Stopping distance of a sphere beyond Stokes drag: limits and scaling

I launch a rigid sphere of constant diameter d and density ρp at speed v₀ into still gas of density ρg and viscosity μ. I omit gravity and slip and keep quasi-steady drag as the sole force, with

C_D = (24/Re)(1 + Re^(2/3)/6), Re = ρg v d/μ.

I adopt this law for all Re, so every limit below is a limit of this model. R denotes the initial Re.

Dimensions and closed form

The stopping distance S and five parameters, in three dimensions, form three groups: S/d, ρp/ρg and R. Equating the deceleration to the drag C_D ρg v² πd²/8 over the mass ρp πd³/6 gives

dv/dt = −(v/τ)(1 + Re^(2/3)/6), τ = ρp d²/(18μ).

The speed decays to zero at least as fast as exp(−t/τ). With dx = v dt and L = ρp d/ρg,

S = (L/18) ∫₀^R dRe/(1 + Re^(2/3)/6).

Substituting Re = 6^(3/2) w³ turns this into √6 L ∫₀^u w² dw/(1 + w²), with u = R^(1/3)/√6. Hence

S = √6 L (u − arctan u) = L[R^(1/3) − √6 arctan(R^(1/3)/√6)].

Small R

For u < 1 I expand the arctangent:

S = S₀[1 − R^(2/3)/10 + R^(4/3)/84 − …],

where S₀ = LR/18 = v₀τ is the Stokes distance. The gas density cancels from S₀ and first enters through the correction.

Large R

For u > 1 I use arctan u = π/2 − arctan(1/u):

S = L[R^(1/3) − π√6/2 + 6R^(−1/3) + O(1/R)].

The leading term is S∞ = LR^(1/3), and its relative correction decays as R^(−1/3).

Crossovers

The two drag terms are equal at launch when u = 1, at Rc = 6^(3/2) = 14.7. The asymptotes S₀ and S∞ intersect at R = 18^(3/2) = 76.4. The ratio S/S₀ falls to 9/10 at R = 1.21, while S/S∞ rises to 9/10 at R = 5.0 × 10⁴. Between these two values S lies more than a tenth below both power laws.

A broad bend carries the closed form from slope 1 to slope 1/3 when I plot S/L against R on logarithmic axes, where one curve serves for all parameter values. It stays below both straight asymptotes, S₀/L = R/18 and S∞/L = R^(1/3). Where they cross, at R = 76.4, S is only 0.40 of their common value.

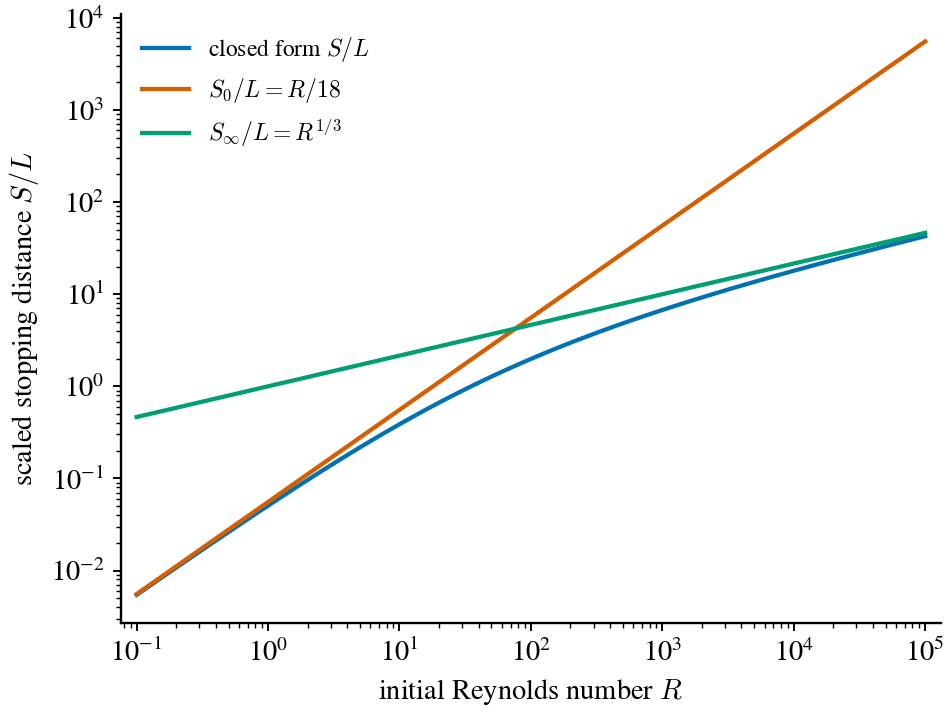

Each parameter

I define the local exponent

n = d ln(S/L)/d ln R = u³/[3(1 + u²)(u − arctan u)].

The expansions give n ≈ 1 − 2u²/5 for small u and n ≈ (1/3)(1 + π/(2u)) for large u. Locally,

S ∝ ρp d^(1+n) v₀^n ρg^(n−1) μ^(−n).

Small d, v₀ or ρg, or large μ, therefore leads to S ∝ ρp d² v₀/μ. The opposite extremes lead to S ∝ ρp d^(4/3) v₀^(1/3) ρg^(−2/3) μ^(−1/3). The particle density is absent from R and has no crossover.

Droplet from a spin rinser

I model a water droplet with d = 100 μm and v₀ = 15 m/s, assuming ρp = 1000 kg/m³, ρg = 1.2 kg/m³ and μ = 1.8 × 10⁻⁵ Pa·s. Then R = 100, L = 8.33 cm and the model droplet stops after

S = 16.5 cm.

Both power laws overshoot by more than a factor of two: S₀ = 46.3 cm and S∞ = 38.7 cm. The three-term large-R expansion gives 17.4 cm.

Varying one parameter at a time, I find:

Parameter | Local exponent of S | Value at which R = Rc
d | 1.61 | 14.7 μm
v₀ | 0.61 | 2.20 m/s
ρg | -0.39 | 0.176 kg/m³
μ | -0.61 | 1.22 × 10⁻⁴ Pa·s

Diameter is the strongest lever: halving it shortens the flight to 5.31 cm, whereas halving the launch speed leaves 10.6 cm.